# Born–Huang potentials near the zero of a quadrupole field

## Projection on one fast level

A particle of mass $M$ has position $\mathbf R$, momentum $\mathbf P=-i\hbar\nabla$ and a finite set of internal states, with Hamiltonian

$$H=\frac{\mathbf P^2}{2M}+V(\mathbf R).$$

The Hermitian matrix $V$ is the fast Hamiltonian. In a region where its eigenvalue $E_n(\mathbf R)$ is nondegenerate, choose a smooth, normalized, single-valued eigenvector $|n(\mathbf R)\rangle$ and put $Q=1-|n\rangle\langle n|$. With Cartesian indices $a,b$, the Berry connection and the quantum metric are defined by

$$A_a=i\langle n|\partial_a n\rangle,\qquad g_{ab}=\operatorname{Re}\langle\partial_a n|Q|\partial_b n\rangle .$$

For a state $\Psi=\psi(\mathbf R)|n(\mathbf R)\rangle$, inserting $1=|n\rangle\langle n|+Q$ gives

$$P_a\Psi=\big[(P_a-\hbar A_a)\psi\big]\,|n\rangle-i\hbar\,\psi\,Q|\partial_a n\rangle .$$

The two terms are orthogonal in the internal space, so their squared norms add in the kinetic energy. If $\psi$ vanishes on the boundary of the region, integration by parts yields $\langle\Psi|H|\Psi\rangle=\langle\psi|H_{\rm eff}|\psi\rangle$, with the Born–Huang Hamiltonian

$$H_{\rm eff}=\sum_a\frac{(P_a-\hbar A_a)^2}{2M}+E_n(\mathbf R)+\Phi,\qquad \Phi=\frac{\hbar^2}{2M}\operatorname{tr}g . \tag{1}$$

A change of phase $|n\rangle\to e^{i\theta}|n\rangle$ sends $\mathbf A\to\mathbf A-\nabla\theta$ and leaves $g_{ab}$ unchanged. Since $e^{i\theta}$ must be single-valued, the flux $\oint\mathbf A\cdot d\mathbf R$ is defined modulo $2\pi$.

Equation (1) is the projection of $H$ on level $n$, and it omits the matrix elements that lead to other levels. In the following model these are found in closed form.

## Two levels in a quadrupole field

Place an atom in the linear quadrupole field $\mathbf B=b\,(x,-y,0)$, which vanishes on the $z$ axis. Its coupling is taken as $V=g_F\mu_B\,\mathbf F\cdot\mathbf B$, with $\mathbf F$ the spin in units of $\hbar$, $\mu_B$ the Bohr magneton and $g_Fb>0$. The motion along $z$ separates and is dropped.

The smallest case is a model atom with an assumed spin $F=1/2$, so that $\mathbf F=\boldsymbol\sigma/2$ in terms of the Pauli matrices. With $x+iy=\rho e^{i\varphi}$ and $\kappa=g_F\mu_Bb/2$,

$$V=\kappa\,(x\sigma_x-y\sigma_y)=\kappa\rho\begin{pmatrix}0&e^{i\varphi}\\ e^{-i\varphi}&0\end{pmatrix}.$$

The eigenvalues $\pm\kappa\rho$ form a linear conical intersection, whose upper sheet is the trapping potential. The eigenvectors are

$$|\pm\rangle=\frac1{\sqrt2}\begin{pmatrix}1\\ \pm e^{-i\varphi}\end{pmatrix}. \tag{2}$$

They are independent of $\rho$ and satisfy $\langle\pm|\partial_\varphi\pm\rangle=-i/2$ and $\langle\mp|\partial_\varphi\pm\rangle=i/2$. On either sheet, therefore,

$$\mathbf A=\frac{\hat{\boldsymbol\varphi}}{2\rho},\qquad \oint\mathbf A\cdot d\mathbf R=\pi,\qquad \operatorname{tr}g=\frac1{4\rho^2},\qquad \Phi=\frac{\hbar^2}{8M\rho^2}, \tag{3}$$

where the loop circles the zero once counterclockwise. The curvature $\nabla\times\mathbf A$ vanishes for $\rho>0$, so the flux is concentrated at the degeneracy. The scalar potential is repulsive, with outward force $\hbar^2/(4M\rho^3)$.

## The atom on a ring

Now fix $\rho$, leaving $\varphi$ as the slow coordinate. Two energies remain,

$$\varepsilon=\frac{\hbar^2}{2M\rho^2},\qquad \Delta=\kappa\rho ,$$

and the Hamiltonian is $H=-\varepsilon\,\partial_\varphi^2+V$. Equations (1) and (3) give

$$H_{\rm eff}=\varepsilon\left(-i\partial_\varphi-\tfrac12\right)^2\pm\Delta+\frac{\varepsilon}{4}.$$

Its single-valued eigenfunctions are $e^{il\varphi}$ with integer $l$. Writing $j=l-\tfrac12$, the Born–Huang levels are

$$E^{\rm BH}_{j,\pm}=\varepsilon j^2+\frac\varepsilon4\pm\Delta,\qquad j=\pm\tfrac12,\pm\tfrac32,\dots \tag{4}$$

The ring can also be solved without projection. The matrix $V$ couples the spin-up wave $e^{il\varphi}$ to the spin-down wave $e^{i(l-1)\varphi}$ and to no other. On spinors $(c_1e^{il\varphi},\,c_2e^{i(l-1)\varphi})^{\mathsf T}$ the Hamiltonian therefore acts as the block

$$\begin{pmatrix}\varepsilon l^2&\Delta\\ \Delta&\varepsilon(l-1)^2\end{pmatrix}=\varepsilon\left(j^2+\tfrac14\right)+\varepsilon j\,\sigma_z+\Delta\,\sigma_x .$$

By (2), the adiabatic states $e^{il\varphi}|\pm\rangle$ have coefficients $(c_1,c_2)=(1,\pm1)/\sqrt2$. Passing to this basis interchanges $\sigma_x$ and $\sigma_z$:

$$H_j=\begin{pmatrix}\varepsilon(j^2+\frac14)+\Delta&\varepsilon j\\ \varepsilon j&\varepsilon(j^2+\frac14)-\Delta\end{pmatrix}. \tag{5}$$

The diagonal elements reproduce (4) term by term, and the coupling omitted by the projection is $\varepsilon j$. The full spectrum is

$$E_{j,\pm}=\varepsilon\left(j^2+\tfrac14\right)\pm\sqrt{\Delta^2+\varepsilon^2j^2}. \tag{6}$$

Both geometric potentials can be read from the spinor. In an adiabatic state the orbital angular momentum takes the values $\hbar l$ and $\hbar(l-1)$ with equal probability. Its mean is $\hbar j$, and the shift from $l$ to $j$ is the vector potential. Its variance is $\hbar^2/4$, and the kinetic energy of this variance is the scalar potential $\varepsilon/4$.

The flux also fixes the degeneracies. Without $\mathbf A$ the rotational energies would be $\varepsilon l^2$, with a nondegenerate lowest level. In both (4) and (6), every level belongs to a pair $\pm j$, the lowest included.

## Error of the projection

Subtracting (4) from (6) gives $E_{j,\pm}-E^{\rm BH}_{j,\pm}=\pm\delta_j$, where

$$\delta_j=\frac{\varepsilon^2j^2}{\sqrt{\Delta^2+\varepsilon^2j^2}+\Delta}<\frac{\varepsilon^2j^2}{2\Delta}. \tag{7}$$

The upper eigenvector of (5) is $(\cos\eta,\sin\eta)$ with $\tan2\eta=\varepsilon j/\Delta$ and $|\eta|<\pi/4$. Its weight on the lower sheet is

$$w_j=\sin^2\eta=\frac{\delta_j}{2(\Delta+\delta_j)} .$$

Define the radius $\rho_0$ at which $\varepsilon=\Delta$. Then

$$\rho_0=\left(\frac{\hbar^2}{2M\kappa}\right)^{1/3},\qquad \frac\varepsilon\Delta=\left(\frac{\rho_0}{\rho}\right)^3,\qquad \frac{\delta_j}{\Phi}<2j^2\left(\frac{\rho_0}{\rho}\right)^3 .$$

For $\rho^3\gg2j^2\rho_0^3$, the error of the projection is thus small compared with the scalar term that it retains. As $\Delta\to\infty$ at fixed $\varepsilon$ and $j$, both $\delta_j$ and $w_j$ vanish, while the geometric potentials do not change.

## Numbers for the mass of rubidium

Give the model atom the mass of $^{87}$Rb, $M=$ 86.909 amu, and an assumed $g_F=$ 1. For a gradient $b=$ 1 T/m, the model has $\rho_0=$ 203 nm. On a ring of radius 1000 nm, with $h$ Planck's constant, $\Delta/h=$ 7.00 kHz, $\varepsilon/h=$ 58.15 Hz and $\Phi/h=$ 14.54 Hz.

The table lists the upper-sheet levels measured from $\Delta$, as frequencies $(E-\Delta)/h$ in Hz, followed by the error and the weight on the lower sheet.

| $\lvert j\rvert$ | Vector potential alone | Born–Huang, Eq. (4) | Full, Eq. (6) | $\delta_j/h$ (Hz) | $w_j$ |
|---|---|---|---|---|---|
| 1/2 | 14.54 | 29.08 | 29.14 | 0.0604 | 4.32 × 10⁻⁶ |
| 3/2 | 130.84 | 145.38 | 145.92 | 0.544 | 3.88 × 10⁻⁵ |
| 5/2 | 363.44 | 377.98 | 379.49 | 1.51 | 1.08 × 10⁻⁴ |

In the lowest pair the vector and scalar potentials contribute $\varepsilon/4$ each, and the error is 0.42 percent of the scalar term.

Releasing the radius adds $-(\hbar^2/2M)(\partial_\rho^2+\rho^{-1}\partial_\rho)$ to both diagonal elements of (5) and leaves the coupling unchanged, because the vectors (2) do not depend on $\rho$. The diagonal is then the planar form of (1). The upper diagonal element of (5) has its minimum at $\rho=(2j^2+\tfrac12)^{1/3}\rho_0$, which equals $\rho_0$ for $|j|=1/2$. On a ring of that radius, (7) gives $\delta_j/\Phi=2\sqrt5-4=$ 0.472, so the omitted coupling shifts the level by nearly half as much as the scalar term does.

This comparison of the omitted coupling with the scalar term extends to other radii in the figure, which follows the upper ring level with $|j|=1/2$ for the same mass, $g_F=$ 1 and $b=$ 1 T/m. The vector and scalar potentials each lift the level above the bare cone by $\varepsilon/4$, and together they place the Born–Huang minimum at $\rho_0=$ 203 nm. Outside $\rho_0$ the full level (6) quickly approaches the Born–Huang level (4), while on the smallest rings shown their difference exceeds the scalar term itself.

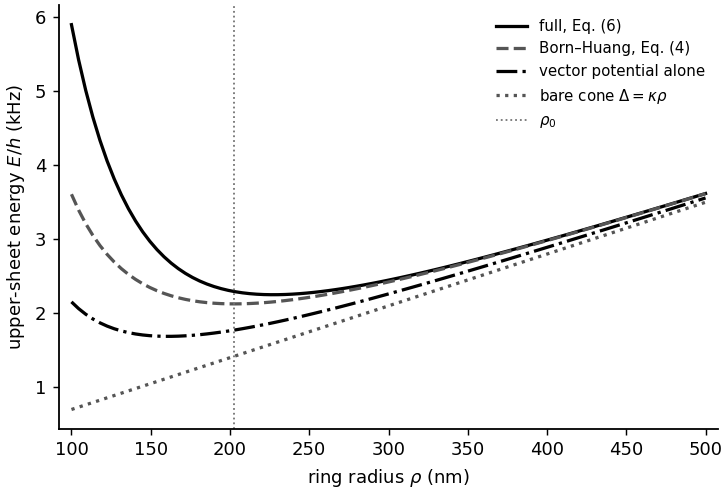

## Other spins and other cones

For spin $F$ in the same field, let $|m\rangle_x$ be the eigenvector of $F_x$ with eigenvalue $m$. The field points at azimuth $-\varphi$, so a single-valued adiabatic state is $e^{i\varphi(F_z-F)}|m\rangle_x$. The connection follows from the mean of $F_z$, which is zero, and the metric from its variance, which is $[F(F+1)-m^2]/2$:

$$\oint\mathbf A\cdot d\mathbf R=2\pi F,\qquad \Phi=\frac{\hbar^2\,[F(F+1)-m^2]}{4M\rho^2}.$$

For $F=1/2$ this returns (3). For an atom in a hyperfine level of integer $F$, the phase $\theta=F\varphi$ removes $\mathbf A$, but the repulsion remains. With an assumed $F=1$ and $|m|=1$ it is $\hbar^2/(4M\rho^2)$, or $\Phi/h=$ 29.08 Hz for the mass and ring of the table.

For two levels with $V\propto\hat{\mathbf n}\cdot\boldsymbol\sigma$ and $\hat{\mathbf n}$ a unit vector, the projectors are $\Pi=(1\pm\hat{\mathbf n}\cdot\boldsymbol\sigma)/2$. Since $\partial_a\Pi=Q|\partial_an\rangle\langle n|+|n\rangle\langle\partial_an|Q$, a trace $\operatorname{Tr}$ over the internal states gives

$$\operatorname{tr}g=\frac12\sum_a\operatorname{Tr}(\partial_a\Pi)^2=\frac14\sum_a|\partial_a\hat{\mathbf n}|^2 .$$

A cone with unequal slopes, $V=\kappa(x\sigma_x-\lambda y\sigma_y)$ with $\lambda>0$, has the eigenvectors (2) with $\varphi$ replaced by $\arg(x+i\lambda y)$. This angle winds once, so the flux is still $\pi$, while

$$\Phi=\frac{\hbar^2\lambda^2\rho^2}{8M(x^2+\lambda^2y^2)^2}.$$

In the three-dimensional quadrupole trap $\mathbf B=b\,(x,y,-2z)$, the direction $\hat{\mathbf n}$ also turns along $z$. In the plane $z=0$ this adds $4/\rho^2$ to $\sum_a|\partial_a\hat{\mathbf n}|^2$, giving $\Phi=5\hbar^2/(8M\rho^2)$. The value $\hbar^2/(8M\rho^2)$ in (3) thus rests on three premises: two levels, equal slopes, and a fast Hamiltonian that depends on two coordinates.